\section{Pitch and position errors of a guided hole pair}

\subsection{Premises and conventions}

Two cylindrical domains of a block copolymer stand upright in a film and become a pair of holes, a doublet, once one block is removed. The $x$ axis runs through the two hole centres, which lie at $x_1$ (left) and $x_2$ (right). The template offers each hole one binding site. The sites lie at $-g/2$ and $+g/2$, so that $g$ is the guide separation. The pitch and the midpoint of the doublet are
\begin{equation}
p=x_2-x_1,\qquad m=\tfrac12(x_1+x_2).
\label{eq:pm}
\end{equation}

The derivation rests on four premises.

\emph{(i) Thermal equilibrium.} During the anneal at temperature $T$ the pair $(x_1,x_2)$ has the probability density
\begin{equation}
P(x_1,x_2)\propto \exp\!\left[-\frac{W(x_1,x_2)}{k_BT}\right],
\label{eq:boltz}
\end{equation}
where $W$ is the free energy of the film with the two centres held at $x_1$ and $x_2$. All other degrees of freedom, among them the chain conformations and the transverse displacements of the holes, have been integrated out and are contained in $W$.

\emph{(ii) Form of the free energy.} Each hole is bound to its own site by a spring of stiffness $a>0$, and the copolymer between the holes contributes a smooth pair term $V(p)$:
\begin{equation}
W=\tfrac12a\left(x_1+\tfrac12g\right)^2+\tfrac12a\left(x_2-\tfrac12g\right)^2+V(x_2-x_1).
\label{eq:W}
\end{equation}

\emph{(iii) Freezing.} Cooling and pattern transfer preserve the positions reached at $T$. Different doublets are independent draws from (\ref{eq:boltz}) with the same $a$, $V$, $g$ and $T$. The variance over many doublets is then the thermal variance of one.

\emph{(iv) Small displacements.} $W$ is replaced by its expansion to second order about a minimum, and the resulting quadratic form is used for all displacements. The subsection on the full pair term drops this premise.

Position errors are counted from the mean hole positions along $x$. Errors in the placement of the guide sites are absent from the thermal variances and are treated separately below.

\subsection{Mean pitch and stiffness of the pair}

At a minimum of $W$ both derivatives vanish:
\begin{equation}
a\left(x_1+\tfrac12g\right)-V'(p)=0,\qquad
a\left(x_2-\tfrac12g\right)+V'(p)=0 .
\label{eq:force}
\end{equation}
The sum of the two equations gives $x_1+x_2=0$, so the doublet is centred between its guides. Half the difference, the second minus the first, gives the pitch $p_0$ at the minimum,
\begin{equation}
\tfrac12a(p_0-g)+V'(p_0)=0
\quad\Longrightarrow\quad
p_0=g+\frac{2f}{a},\qquad f=-V'(p_0).
\label{eq:p0}
\end{equation}
Here $f$ is the force with which the holes push each other apart. Repulsion means $f>0$, and it makes the pitch larger than the guide separation.

Let $u_1$ and $u_2$ be the displacements from the minimum. The terms of first order in $u_1$ and $u_2$ cancel by (\ref{eq:force}). The second-order part of $V$ is $V''(p_0)\,(u_2-u_1)^2/2$. With the coupling stiffness
\begin{equation}
c=V''(p_0)
\label{eq:c}
\end{equation}
the expansion becomes
\begin{equation}
W-W_0=U=\tfrac12a(u_1^2+u_2^2)+\tfrac12c(u_2-u_1)^2 .
\label{eq:U}
\end{equation}
The force $f$ sets the mean pitch, and the curvature $c$ enters the fluctuations. The sign of $f$ does not fix the sign of $c$. The following results hold for either sign of $c$ as long as
\begin{equation}
a>0,\qquad a+2c>0,
\label{eq:stable}
\end{equation}
which the next step shows to be the condition for a minimum.

\subsection{Two independent modes}

Introduce the common and the relative coordinate
\begin{equation}
s=\frac{u_1+u_2}{\sqrt2},\qquad q=\frac{u_2-u_1}{\sqrt2}.
\label{eq:modes}
\end{equation}
This is an orthogonal change of variables, so area elements are unchanged, $du_1\,du_2=ds\,dq$, and $u_1^2+u_2^2=s^2+q^2$. Since $(u_2-u_1)^2=2q^2$, equation (\ref{eq:U}) turns into
\begin{equation}
U=\tfrac12a\,s^2+\tfrac12(a+2c)\,q^2 .
\label{eq:Udiag}
\end{equation}
$U$ is a positive definite form exactly when both coefficients are positive, which is (\ref{eq:stable}). The common mode leaves the pitch unchanged and therefore does not strain the coupling. The relative mode strains it with a displacement $u_2-u_1=\sqrt2\,q$, so that $c$ enters the stiffness of this mode doubled.

The density $\exp(-U/k_BT)$ factorises into a function of $s$ and a function of $q$. The two modes are thus independent, and each has zero mean by symmetry. For a coordinate $z$ with energy $\frac12\kappa z^2$, integration by parts gives
\begin{equation}
\int_{-\infty}^{\infty}\! z^2e^{-\kappa z^2/2k_BT}\,dz
=\frac{k_BT}{\kappa}\int_{-\infty}^{\infty}\! e^{-\kappa z^2/2k_BT}\,dz ,
\label{eq:parts}
\end{equation}
because $z\,e^{-\kappa z^2/2k_BT}$ is the derivative of $-(k_BT/\kappa)\,e^{-\kappa z^2/2k_BT}$ and the boundary term vanishes. Hence $\langle z^2\rangle=k_BT/\kappa$, and
\begin{equation}
\langle s^2\rangle=\frac{k_BT}{a},\qquad
\langle q^2\rangle=\frac{k_BT}{a+2c},\qquad
\langle sq\rangle=0 .
\label{eq:modevar}
\end{equation}

\subsection{Variances of position, midpoint and pitch}

The inverse of (\ref{eq:modes}) is $u_1=(s-q)/\sqrt2$ and $u_2=(s+q)/\sqrt2$. Both holes have the same variance,
\begin{equation}
\sigma_x^2=\tfrac12\left(\langle s^2\rangle+\langle q^2\rangle\right)
=\frac{k_BT}{2}\,\frac{(a+2c)+a}{a(a+2c)}
=\frac{k_BT\,(a+c)}{a(a+2c)} .
\label{eq:sx}
\end{equation}
Their covariance is
\begin{equation}
\langle u_1u_2\rangle=\tfrac12\left(\langle s^2\rangle-\langle q^2\rangle\right)
=\frac{k_BT\,c}{a(a+2c)} ,
\label{eq:cov}
\end{equation}
and division by (\ref{eq:sx}) gives the correlation coefficient
\begin{equation}
\rho=\frac{c}{a+c}.
\label{eq:rho}
\end{equation}
The pitch error is $u_2-u_1=\sqrt2\,q$ and the midpoint error is $(u_1+u_2)/2=s/\sqrt2$. Therefore
\begin{equation}
\sigma_p^2=\frac{2k_BT}{a+2c},\qquad
\sigma_m^2=\frac{k_BT}{2a}.
\label{eq:sp}
\end{equation}
Equations (\ref{eq:sx}) and (\ref{eq:sp}) are the result sought. They are consistent with the general rule for the difference of two equally spread variables, $\sigma_p^2=2\sigma_x^2(1-\rho)$, since $1-\rho=a/(a+c)$.

A second route to (\ref{eq:sx}) shows how the neighbour acts on a hole. Completing the square in $u_2$ brings (\ref{eq:U}) to the form
\begin{equation}
U=\tfrac12(a+c)\left(u_2-\frac{c}{a+c}\,u_1\right)^2+\tfrac12k_{\rm eff}\,u_1^2,
\label{eq:square}
\end{equation}
\begin{equation}
k_{\rm eff}=a+c-\frac{c^2}{a+c}=a+\frac{ac}{a+c}=\frac{a(a+2c)}{a+c}.
\label{eq:keff}
\end{equation}
Integration over $u_2$ contributes a factor independent of $u_1$. Hole 1 alone thus behaves as if held by a single spring $k_{\rm eff}$, and $\sigma_x^2=k_BT/k_{\rm eff}$ agrees with (\ref{eq:sx}). The middle form of (\ref{eq:keff}) is the hole's own guide spring $a$ in parallel with a chain made of the coupling $c$ and the neighbour's guide spring $a$ in series. The neighbour follows a displacement $u_1$ by the average amount $\rho u_1$, as the bracket in (\ref{eq:square}) shows.

\subsection{What the coupling steadies}

Let $R_x$ and $R_p$ be the variances of position and pitch divided by their values at $c=0$, which are $k_BT/a$ and $2k_BT/a$. Then
\begin{equation}
R_x=\frac{a+c}{a+2c},\qquad R_p=\frac{a}{a+2c},\qquad
1-R_x=\tfrac12(1-R_p).
\label{eq:R}
\end{equation}
For $c>0$ both ratios are below one, and the fractional reduction of the position variance is half that of the pitch variance. In absolute terms, at fixed $a$ and $T$,
\begin{equation}
\frac{\partial\sigma_x^2}{\partial c}=-\frac{k_BT}{(a+2c)^2},\qquad
\frac{\partial\sigma_p^2}{\partial c}=-\frac{4k_BT}{(a+2c)^2},
\label{eq:slope}
\end{equation}
so a small increase of $c$ removes four times as much variance from the pitch as from the position of one hole. In the limit $c\to\infty$ the pitch variance tends to zero, whereas $\sigma_x^2$ tends to $k_BT/(2a)$. This remainder is the midpoint variance: a rigid doublet still moves as a whole against its two guide springs.

A larger reduction is not the same as a smaller spread. From (\ref{eq:sx}) and (\ref{eq:sp}),
\begin{equation}
\frac{\sigma_p^2}{\sigma_x^2}=\frac{2a}{a+c},
\label{eq:ratio}
\end{equation}
and the pitch has the smaller spread of the two if and only if $c>a$.

The steadying depends on the curvature of the pair term. A repulsion that weakens with distance at a decreasing rate has $V'<0$ and $V''>0$. It gives $c>0$, positively correlated errors and a steadier pitch. A repulsion with $V'<0$ but $V''<0$ at $p_0$ gives $c<0$. Within (\ref{eq:stable}) the errors are then anticorrelated, and $R_p>1$: the pitch fluctuates more than that of two independent holes.

\subsection{Transmission of guide errors}

Let the guide sites be misplaced by small amounts $e_1$ and $e_2$. The spring terms in (\ref{eq:U}) become $\frac12a(u_i-e_i)^2$, and the mean displacements obey
\begin{equation}
a(\bar u_1-e_1)-c(\bar u_2-\bar u_1)=0,\qquad
a(\bar u_2-e_2)+c(\bar u_2-\bar u_1)=0 .
\label{eq:guide}
\end{equation}
Their sum and difference give
\begin{equation}
\bar u_1+\bar u_2=e_1+e_2,\qquad
\bar u_2-\bar u_1=\frac{a}{a+2c}\,(e_2-e_1).
\label{eq:transmit}
\end{equation}
A common shift of the guides, which is an overlay error of the template, passes to the doublet in full. An error of the guide separation passes to the pitch with the factor $a/(a+2c)=R_p$. For $c>0$ the coupling therefore reduces both the thermal pitch variance and the inherited pitch error, and it corrects neither the thermal nor the inherited error of the midpoint.

\subsection{The full pair term}

Premise (iv) can be dropped while (i)--(iii) are kept. With $x_1=m-p/2$ and $x_2=m+p/2$, equation (\ref{eq:W}) reads
\begin{equation}
W=a\,m^2+\tfrac14a(p-g)^2+V(p),
\label{eq:full}
\end{equation}
and the change of variables has unit Jacobian. Midpoint and pitch are then independent for any $V$ for which the integrals over $p$ converge. The midpoint has stiffness $2a$, so $\sigma_m^2=k_BT/(2a)$ holds without expansion. Because $x_1=m-p/2$, the two variances add:
\begin{equation}
\sigma_x^2=\frac{k_BT}{2a}+\frac{\sigma_p^2}{4}.
\label{eq:sum}
\end{equation}
The pitch variance follows from the one-dimensional density
\begin{equation}
P(p)\propto\exp\!\left[-\frac{\frac14a(p-g)^2+V(p)}{k_BT}\right].
\label{eq:Pp}
\end{equation}
The second derivative of the numerator at $p_0$ is $\frac12a+c$. The quadratic expansion hence returns $\sigma_p^2=k_BT/(\frac12a+c)$, which is (\ref{eq:sp}), and (\ref{eq:sum}) returns (\ref{eq:sx}).

Equation (\ref{eq:sum}) also allows the stiffnesses to be read from a set of doublets. If $\sigma_x^2$ and $\sigma_p^2$ are free of measurement noise and guide errors, then
\begin{equation}
a=\frac{2k_BT}{4\sigma_x^2-\sigma_p^2},\qquad
c=\frac{k_BT}{\sigma_p^2}-\frac a2 .
\label{eq:invert}
\end{equation}
The first relation uses (\ref{eq:sum}) alone. The second uses (\ref{eq:sp}) and so requires premise (iv).

\subsection{Numerical illustration: a doublet at 24 nm pitch}

Consider a model doublet in a high-$\chi$ silicon-containing block copolymer, designed for a pitch $p_0$ of 24 nm and annealed at 500 K. The copolymer enters through three assumed parameters: a guide stiffness $a$ of 0.01 N/m, a coupling stiffness $c$ of 0.006 N/m, and an exponential repulsion with an assumed decay length $\lambda$ of 2 nm. The numbers below are results of this model.

The repulsion that has curvature $c$ at $p_0$ is
\begin{equation}
V(p)=c\lambda^2e^{-(p-p_0)/\lambda},\qquad f=-V'(p_0)=c\lambda .
\label{eq:exp}
\end{equation}
By (\ref{eq:p0}) the repulsion widens the doublet by $2c\lambda/a$, which is 2.40 nm. The guides must therefore be placed at a separation $g=p_0-2c\lambda/a$ of 21.6 nm.

The thermal energy $k_BT$ is 43.1 meV. Equations (\ref{eq:sx}) and (\ref{eq:sp}) give the standard deviations in the following table, whose middle column is for independent holes with the same $a$.

\begin{center}
\begin{tabular}{lcc}
\hline
Standard deviation (nm) & $c=0$ & with coupling\\
\hline
one hole, $\sigma_x$ & 0.831 & 0.709\\
midpoint, $\sigma_m$ & 0.588 & 0.588\\
pitch, $\sigma_p$ & 1.18 & 0.792\\
\hline
\end{tabular}
\end{center}

The correlation coefficient is 0.375. The coupling multiplies the position variance by $R_x$, which is 0.727, and the pitch variance by $R_p$, which is 0.455. Since $c<a$ here, the pitch still has a larger spread than the position of one hole, in accordance with (\ref{eq:ratio}), although it has gained more from the coupling. An error of the guide separation reaches the mean pitch multiplied by the same factor $R_p$.

How stiff must the coupling be for the pitch to have a smaller spread than the position of one hole? The plot shows the three standard deviations against $c$, with $a$ held at 0.01 N/m and $T$ at 500 K. The curves of $\sigma_p$ and $\sigma_x$ cross at $c=a$; beyond it $\sigma_p$ keeps falling, while $\sigma_x$ levels off towards the constant $\sigma_m$.

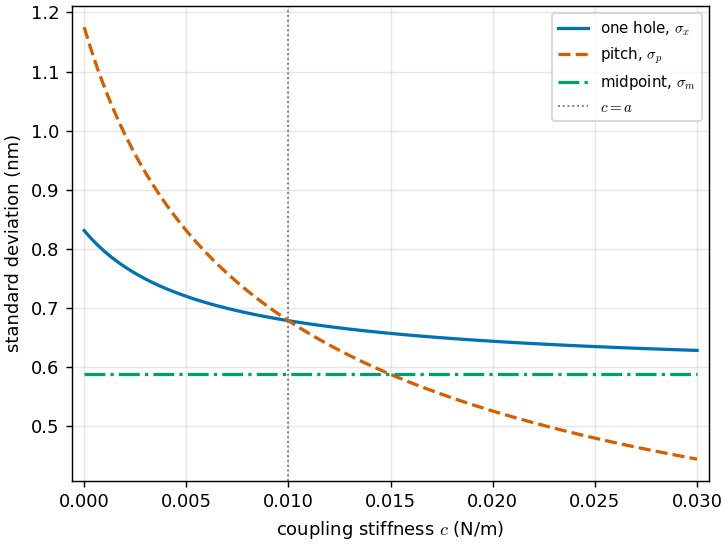

For a process window let the pitch be acceptable within $\pm t$ of $p_0$, with $t$ equal to 2 nm. Under premise (iv) the pitch is Gaussian, and the fraction of doublets outside the window is
\begin{equation}
\eta=\mathrm{erfc}\!\left(\frac{t}{\sqrt2\,\sigma_p}\right)
=\mathrm{erfc}\!\left(\frac t2\sqrt{\frac{a+2c}{k_BT}}\right).
\label{eq:eta}
\end{equation}
It equals 1.2 percent with coupling and 8.9 percent for independent holes centred on the same pitch.

Finally, the density (\ref{eq:Pp}) with the full exponential (\ref{eq:exp}) is integrated numerically. It gives a mean pitch of 24.08 nm and a pitch standard deviation of 0.794 nm. By (\ref{eq:sum}) the standard deviation of one hole is then 0.709 nm. These values replace those of the quadratic expansion when premise (iv) is dropped.